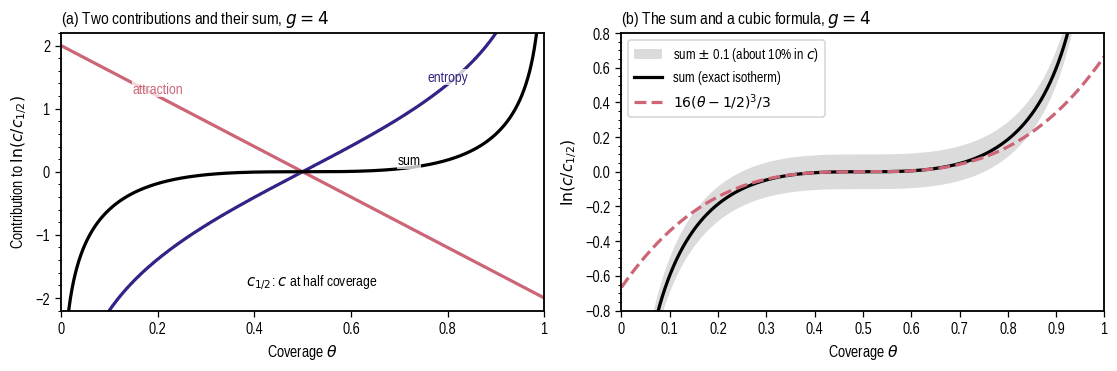

An inhibitor adsorbs on a metal surface from solution. In a mean-field model, the concentration $c$ needed for coverage $\theta$ follows the black curve. The parameter $g$ is the net attraction felt by a molecule in a full layer, in units of $RT$; at $g=4$ the layer is just at the threshold of bistability. Here $c_{1/2}$ is the concentration at half coverage.

You want to replace the exact isotherm by

$$\ln\frac{c}{c_{1/2}}\approx\frac{16}{3}\left(\theta-\frac12\right)^3$$

and can accept an error of about 10% in $c$. Which is the widest coverage range over which the formula is good enough?

**A.** 0.40 to 0.60  
**B.** 0.25 to 0.75  
**C.** 0.15 to 0.85  
**D.** 0.08 to 0.92

**Answer: C.** In panel (b), follow the dashed curve outwards from the centre until it leaves the grey band: through the upper edge on the left, through the lower edge on the right. The range is wide because the linear parts of entropy and attraction cancel, as their opposite slopes at the crossing in panel (a) show. Symmetry about half coverage removes the quadratic term, so the cubic leads and the first error is of fifth order.

**Why the others fail**

- **A** marks the nearly flat centre of the black curve. The cubic remains accurate well after the curve has begun to bend.
- **B** is the range in which the black curve itself stays within about 0.1 of zero. There even the constant $c=c_{1/2}$ would meet the tolerance; the cubic earns its place further out.
- **D** reaches too far. At $\theta=0.92$ the two curves are nearly 0.4 apart, so the true concentration is more than 40% above the formula's value.

The tolerance applies to $c$, not to its logarithm: near $\theta=0.85$ the cubic misses almost a third of $\ln(c/c_{1/2})$, yet $c$ is wrong by only about 10%.